Toda flow of the Rys recurrence coefficients

1. The weight function of the electron-repulsion integral

Atomic units are used, with lengths in bohr and energies in hartree. Take four unnormalised s-type Gaussians with positive exponents α, β, γ, δ, centred at the points A, B, C, D, the first being exp(−α|r − A|²). Electron 1 occupies the product of the first two and electron 2 the product of the last two. Define

ζ = α + β,  η = γ + δ,  ρ = ζη/(ζ + η),

P = (αA + βB)/ζ,  Q = (γC + δD)/η,  T = ρ|P − Q|².

Boys's formula for the Coulomb repulsion between the two products is

[ss|ss] = Ω ∫₀¹ exp(−Tt²) dt,   (1)

Ω = 2π^(5/2) (ζη)⁻¹ (ζ + η)^(−1/2) exp(−αβ|A − B|²/ζ − γδ|C − D|²/η).

A Cartesian Gaussian of degree l is a linear combination of derivatives, of order at most l, of an s-type Gaussian with respect to its centre. Each single differentiation with respect to a centre coordinate, applied to Ω exp(−Tt²) times a polynomial in t², raises the degree of that polynomial by at most one. An integral over four Cartesian Gaussians whose degrees add up to L therefore has the form Ω⟨G⟩, where G is a polynomial of degree at most L in x = t² and

⟨f⟩ = ∫₀¹ f(t²) exp(−Tt²) dt = ½ ∫₀¹ f(x) x^(−1/2) exp(−Tx) dx.   (2)

The moments of this weight are the Boys functions, Fₘ(T) = ⟨xᵐ⟩.

From here on T is an independent real parameter, and a prime means the derivative with respect to T at fixed x. Let f be a polynomial in x whose coefficients are smooth functions of T. The first integral in (2) has fixed, finite limits and a smooth integrand, so it may be differentiated under the integral sign:

⟨f⟩′ = ⟨f′⟩ − ⟨xf⟩.   (3)

2. Rys polynomials and their quadrature

The weight in (2) is positive on 0 < x < 1, so ⟨fg⟩ is an inner product on real polynomials. The monic Rys polynomial pₙ(x) has degree n and leading coefficient 1, and it is orthogonal to every polynomial of lower degree:

⟨pₙpₖ⟩ = hₙ for k = n,  ⟨pₙpₖ⟩ = 0 for k ≠ n.   (4)

Here hₙ > 0, p₀ = 1 and h₀ = F₀. The n lower coefficients of pₙ solve the linear equations ⟨pₙxᵏ⟩ = 0 with k = 0, …, n − 1. The matrix of these equations has the entries Fⱼ₊ₖ and is a Gram matrix of independent functions, so its determinant is positive. Each Fₘ is an entire function of T, and by Cramer's rule the coefficients of pₙ, and with them hₙ, are analytic at every real T.

The polynomial xpₙ − pₙ₊₁ has degree at most n and can be expanded in p₀, …, pₙ. The coefficient of pₖ is ⟨pₙxpₖ⟩/hₖ. It vanishes for k < n − 1, because xpₖ then has degree below n. For k = n − 1 the polynomial xpₙ₋₁ is monic of degree n, so that ⟨pₙxpₙ₋₁⟩ = hₙ. Hence

xpₙ = pₙ₊₁ + aₙpₙ + bₙpₙ₋₁,   (5)

aₙ = ⟨xpₙ²⟩/hₙ,  bₙ = hₙ/hₙ₋₁ (n ≥ 1).   (6)

By convention b₀ = 0, and any term with the factor b₀ is dropped.

For the orthonormal polynomials φₙ = pₙ/√hₙ and the numbers cₙ = √bₙ, equation (5) becomes

xφₙ = cₙ₊₁φₙ₊₁ + aₙφₙ + cₙφₙ₋₁.   (7)

Orthogonality gives cₙ = ⟨(x − ½)φₙφₙ₋₁⟩. Since |x − ½| ≤ ½ on the interval, the Cauchy–Schwarz inequality gives cₙ ≤ ½, that is,

0 < bₙ ≤ 1/4 (n ≥ 1).   (8)

Suppose that pₙ changed sign at fewer than n points of (0, 1). Its product with the monic polynomial that has simple zeros at those points would keep one sign, and the bracket of this product could not vanish, contrary to orthogonality. So pₙ has n simple roots, 0 < x₁ < … < xₙ < 1.

Let ℓᵢ be the polynomial of degree n − 1 that equals 1 at xᵢ and 0 at the other roots, and define the weights Wᵢ = ⟨ℓᵢ⟩. Any polynomial f of degree at most 2n − 1 can be divided as f = upₙ + r, with u and r of degree below n. Then ⟨upₙ⟩ = 0 by orthogonality, and r = Σᵢ f(xᵢ)ℓᵢ because r and f agree at the roots. This gives the Rys quadrature,

⟨f⟩ = Σᵢ Wᵢ f(xᵢ),  degree of f ≤ 2n − 1.   (9)

The choice f = ℓᵢ² shows that Wᵢ > 0. An electron-repulsion integral of total degree L is reproduced by (9) whenever 2n − 1 ≥ L.

3. The flow of the recurrence coefficients

The leading coefficient of pₙ does not depend on T. The derivative pₙ′ therefore has degree at most n − 1 and is orthogonal to pₙ. Applying (3) to f = pₙ² gives

hₙ′ = 2⟨pₙpₙ′⟩ − ⟨xpₙ²⟩ = −aₙhₙ.   (10)

By (6), ln bₙ = ln hₙ − ln hₙ₋₁, and (10) turns its derivative into

bₙ′/bₙ = aₙ₋₁ − aₙ.   (11)

Next apply (3) to f = pₙpₖ with k < n, whose bracket is zero for all T:

0 = ⟨pₙ′pₖ⟩ + ⟨pₙpₖ′⟩ − ⟨xpₙpₖ⟩.

The middle term vanishes because pₖ′ has degree below n. The last bracket was evaluated in deriving (5): it is hₙ for k = n − 1 and zero for smaller k. The expansion of pₙ′ in p₀, …, pₙ₋₁ thus consists of one term, with the coefficient hₙ/hₙ₋₁:

pₙ′ = bₙpₙ₋₁.   (12)

Write pₙ = xⁿ − sₙxⁿ⁻¹ + …, where sₙ is the sum of the roots and s₀ = 0. The coefficients of xⁿ in (5) give −sₙ = −sₙ₊₁ + aₙ, and the coefficients of xⁿ⁻¹ in (12) give −sₙ′ = bₙ. Thus

aₙ = sₙ₊₁ − sₙ,  sₙ′ = −bₙ.   (13)

Differentiating the first of these relations, inserting the second and adding (11), we obtain for every real T

daₙ/dT = bₙ − bₙ₊₁ (n ≥ 0),
dbₙ/dT = bₙ(aₙ₋₁ − aₙ) (n ≥ 1).   (14)

To identify this system, put yₙ = ln hₙ. Then yₙ′ = −aₙ by (10) and bₙ = exp(yₙ − yₙ₋₁) by (6), so the first line of (14) reads

yₙ″ = exp(yₙ₊₁ − yₙ) − exp(yₙ − yₙ₋₁),

with the last term absent for n = 0. These are Newton's equations, with T as the time, for unit masses with the potential energy Σₙ exp(yₙ₊₁ − yₙ), which defines the semi-infinite Toda lattice. The factor x^(−1/2) of the weight does not appear in (14) and enters through the initial values.

4. Every root decreases with T

Fix n ≥ 1. Let J be the symmetric tridiagonal n × n matrix, with rows and columns numbered from 0, that has the diagonal a₀, …, aₙ₋₁ and the off-diagonal c₁, …, cₙ₋₁. Define the column vectors vᵢ by their components

vᵢ(k) = √Wᵢ φₖ(xᵢ),  k = 0, …, n − 1.   (15)

At x = xᵢ the term φₙ vanishes, and the first n equations (7) state that Jvᵢ = xᵢvᵢ. The quadrature (9), applied to the products φⱼφₖ of degree at most 2n − 2, shows that the square matrix with the columns vᵢ has orthonormal rows. It is therefore an orthogonal matrix, and each vᵢ is a unit vector.

The last component of vᵢ is not zero. If pₙ₋₁ vanished at xᵢ together with pₙ, the recurrence (5), run downwards with its nonzero coefficients bₖ, would give p₀(xᵢ) = 0, whereas p₀ = 1.

According to (14), the entries of J change as

aₖ′ = bₖ − bₖ₊₁,  cₖ′ = ½cₖ(aₖ₋₁ − aₖ).

Introduce the antisymmetric n × n matrix M with M(k, k−1) = cₖ/2 and M(k−1, k) = −cₖ/2 for k = 1, …, n − 1, and with zeros elsewhere. The symmetric matrix MJ − JM has the following entries on and above its diagonal, all others being zero:

entry (k, k) with k < n − 1:  cₖ² − cₖ₊₁² = bₖ − bₖ₊₁,
entry (n−1, n−1):  cₙ₋₁² = bₙ₋₁,
entry (k−1, k):  −½cₖaₖ + ½aₖ₋₁cₖ = ½cₖ(aₖ₋₁ − aₖ),
entry (k−1, k+1):  −½cₖcₖ₊₁ + ½cₖcₖ₊₁ = 0.

These are the entries of J′, except that the last diagonal entry lacks the term −bₙ. With e the unit vector along the last coordinate,

J′ = MJ − JM − bₙeeᵀ.   (16)

The eigenvalues of J are simple, so they and their unit eigenvectors are differentiable, and the Hellmann–Feynman theorem gives xᵢ′ = vᵢᵀJ′vᵢ. The commutator contributes xᵢvᵢᵀMvᵢ − xᵢvᵢᵀMvᵢ = 0. The remaining term of (16), with (15), gives

dxᵢ/dT = −bₙ vᵢ(n−1)² = −bₙWᵢ pₙ₋₁(xᵢ)²/hₙ₋₁ < 0.   (17)

Every root of every pₙ is thus a strictly decreasing function of T, and so is the corresponding node tᵢ = √xᵢ. The squared last components add up to 1, because the rows of an orthogonal matrix are unit vectors. Summing (17) over i therefore returns the relation sₙ′ = −bₙ of (13). Each squared component is at most 1, so (8) bounds the slope between −1/4 and 0, and integration gives

0 < xᵢ(T₁) − xᵢ(T₂) ≤ (T₂ − T₁)/4 for T₂ > T₁.   (18)

5. Expansion about the Legendre values

At T = 0 the bracket (2) equals half the integral of f(t²) over −1 ≤ t ≤ 1. The monic Legendre polynomials Λₖ(t) are orthogonal on this interval and obey Bonnet's recurrence in the form

tΛₖ = Λₖ₊₁ + λₖΛₖ₋₁,  λₖ = k²/(4k² − 1).

The even polynomial Λ₂ₙ is monic of degree n in t² and is orthogonal to all lower powers of t², so pₙ(t²) = Λ₂ₙ(t) at T = 0. Applying the recurrence twice gives

t²Λ₂ₙ = Λ₂ₙ₊₂ + (λ₂ₙ + λ₂ₙ₊₁)Λ₂ₙ + λ₂ₙλ₂ₙ₋₁Λ₂ₙ₋₂.

Comparison with (5) yields the initial values, marked by a superscript (0):

aₙ⁽⁰⁾ = λ₂ₙ + λ₂ₙ₊₁ = (8n² + 4n − 1)/[(4n − 1)(4n + 3)],
bₙ⁽⁰⁾ = λ₂ₙλ₂ₙ₋₁ = 4n²(2n − 1)²/[(4n − 3)(4n − 1)²(4n + 1)].   (19)

By (18), each Rys node tᵢ at T > 0 lies below the corresponding positive zero of Λ₂ₙ.

Since each coefficient is analytic, it has a convergent expansion in a neighbourhood of T = 0, written aₙ = Σₖ aₙ⁽ᵏ⁾Tᵏ or bₙ = Σₖ bₙ⁽ᵏ⁾Tᵏ. Equating the coefficients of Tᵏ in (14) gives

(k + 1) aₙ⁽ᵏ⁺¹⁾ = bₙ⁽ᵏ⁾ − bₙ₊₁⁽ᵏ⁾,
(k + 1) bₙ⁽ᵏ⁺¹⁾ = Σⱼ bₙ⁽ʲ⁾ (aₙ₋₁⁽ᵏ⁻ʲ⁾ − aₙ⁽ᵏ⁻ʲ⁾),   (20)

where j runs from 0 to k. Each step raises the largest index n that is needed by at most one. Every Taylor coefficient is therefore a rational number obtained from finitely many of the values (19). The first two steps are

aₙ⁽¹⁾ = bₙ⁽⁰⁾ − bₙ₊₁⁽⁰⁾,
bₙ⁽¹⁾ = bₙ⁽⁰⁾(aₙ₋₁⁽⁰⁾ − aₙ⁽⁰⁾),
aₙ⁽²⁾ = ½(bₙ⁽¹⁾ − bₙ₊₁⁽¹⁾),
bₙ⁽²⁾ = ½[bₙ⁽¹⁾(aₙ₋₁⁽⁰⁾ − aₙ⁽⁰⁾) + bₙ⁽⁰⁾(aₙ₋₁⁽¹⁾ − aₙ⁽¹⁾)].   (21)

The two-point rule is built from a₀, a₁, b₁ and h₀. Through second order it needs the initial values a₀⁽⁰⁾ = 1/3, a₁⁽⁰⁾ = 11/21, a₂⁽⁰⁾ = 39/77, b₁⁽⁰⁾ = 4/45 and b₂⁽⁰⁾ = 16/245. Equations (21) then give these coefficients:

quantity    order T⁰    order T¹    order T²
a₀    0.333333    −0.0888889    0.00846561
a₁    0.523810    0.0235828    −0.00903103
b₁    0.0888889    −0.0169312    −0.00338624

The normalisation follows by integrating (10) for n = 0, starting from h₀ = 1 at T = 0:

ln h₀ = −a₀⁽⁰⁾T − ½a₀⁽¹⁾T² + O(T³) = −T/3 + 2T²/45 + O(T³).   (22)

By (5), p₂ = (x − a₀)(x − a₁) − b₁, whose roots are

x₁, x₂ = ½(a₀ + a₁) ∓ √[¼(a₁ − a₀)² + b₁].   (23)

Equation (9) for f = 1 and f = x requires W₁ + W₂ = h₀ and W₁x₁ + W₂x₂ = h₀a₀. The solution is

W₁ = h₀(x₂ − a₀)/(x₂ − x₁),  W₂ = h₀(a₀ − x₁)/(x₂ − x₁).   (24)

For b₁ > 0 these are smooth functions of a₀, a₁, b₁ and ln h₀. Truncating those four series after the power Tᴷ therefore leaves errors O(Tᴷ⁺¹) in the roots and weights as T tends to zero.

For n = 2, equation (15) gives vᵢ(0)² = Wᵢ/h₀, and so vᵢ(1)² = 1 − Wᵢ/h₀. The slopes (17) reduce to

x₁′ = −b₂W₂/h₀,  x₂′ = −b₂W₁/h₀.   (25)

At T = 0 their values are −0.02272 and −0.04259.

6. Numerical illustration: two nearly one-centre O–H pairs

Take a model O–H bond with oxygen at the origin and hydrogen on the z axis at an assumed distance R = 1.8 bohr. Each pair is the product of a p_z primitive on oxygen and an s primitive on hydrogen. The assumed exponents, in bohr⁻², are α = 4 and γ = 5 on oxygen and β = 1 and δ = 0.2 on hydrogen. The product centres lie at P_z = βR/ζ = 0.360 bohr and Q_z = δR/η = 0.0692 bohr, both within a quarter of the bond length from oxygen. With Δ = P_z − Q_z, the parameter of the weight is T = ρΔ² = 0.21551.

A p_z primitive at A is obtained from the s primitive by the operator (2α)⁻¹∂/∂A_z. Since ∂ ln Ω/∂A_z = 2α(P_z − A_z) and ∂T/∂A_z = 2αρΔ/ζ, this operator multiplies Ω exp(−Tx) by P_z − A_z − ρΔx/ζ. In the same way (2γ)⁻¹∂/∂C_z produces the factor Q_z − C_z + ρΔx/η. The second operator also acts on Δ in the first factor, and with ∂Δ/∂C_z = −γ/η this adds the term ρx/(2ζη) = x/[2(ζ + η)]. Setting A_z = C_z = 0 after the differentiations gives

G(x) = (P_z − ρΔx/ζ)(Q_z + ρΔx/η) + x/[2(ζ + η)].   (26)

The normalising factor is (2β/π)^(3/4) for an s primitive of exponent β and 2√α (2α/π)^(3/4) for a p_z primitive of exponent α. Let N be the product of the four factors. Because G has degree 2, the two-point rule (9) gives the normalised integral as

I = NΩ [W₁G(x₁) + W₂G(x₂)],  NΩ = 0.220852 in atomic units.   (27)

The rows K = 0, 1, 2 of the table below use (23), (24) and (27), with the series for a₀, a₁, b₁ and ln h₀ truncated after Tᴷ. They require no evaluation of a Boys function. The row marked "direct" uses the same three equations with the untruncated coefficients, which follow from (6) and p₁ = x − a₀:

h₀ = F₀,  a₀ = F₁/F₀,  h₁ = F₂ − a₀F₁,
b₁ = h₁/h₀,  a₁ = (F₃ − 2a₀F₂ + a₀²F₁)/h₁.

Here the Fₘ are obtained by numerical integration of (2).

rule    x₁    x₂    W₁    W₂    I (hartree)
K = 0    0.115587    0.741556    0.652145    0.347855    0.01120172
K = 1    0.110463    0.732606    0.625940    0.304742    0.01014032
K = 2    0.110842    0.732200    0.626828    0.305778    0.01016817
direct    0.110823    0.732217    0.626783    0.305796    0.01016799

The row K = 0 is the Legendre rule. The direct roots lie below their Legendre values by 0.00476 and 0.00934, and both shifts are positive and smaller than T/4 = 0.0539, as (18) requires. The magnitude of the relative error in the model integral falls from 0.10 for the Legendre rule to 0.0027 after one step of the Toda recursion (20) and to 1.8 × 10⁻⁵ after two.

The plot below shows the two roots (23) as functions of T, computed from the untruncated coefficients and from the series with K = 1 and K = 2, with the value T = 0.21551 of the model marked. The direct roots fall steadily from their Legendre values, as (17) requires, and the truncated rules follow them closely up to about T = 1. At larger T the truncated rules drift away, and the lower root for K = 2 even turns upwards, which the exact root never does.

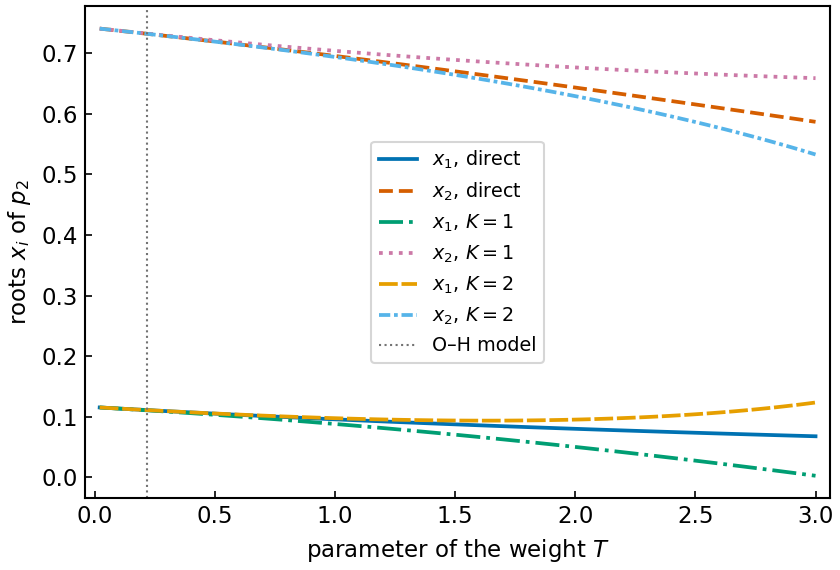

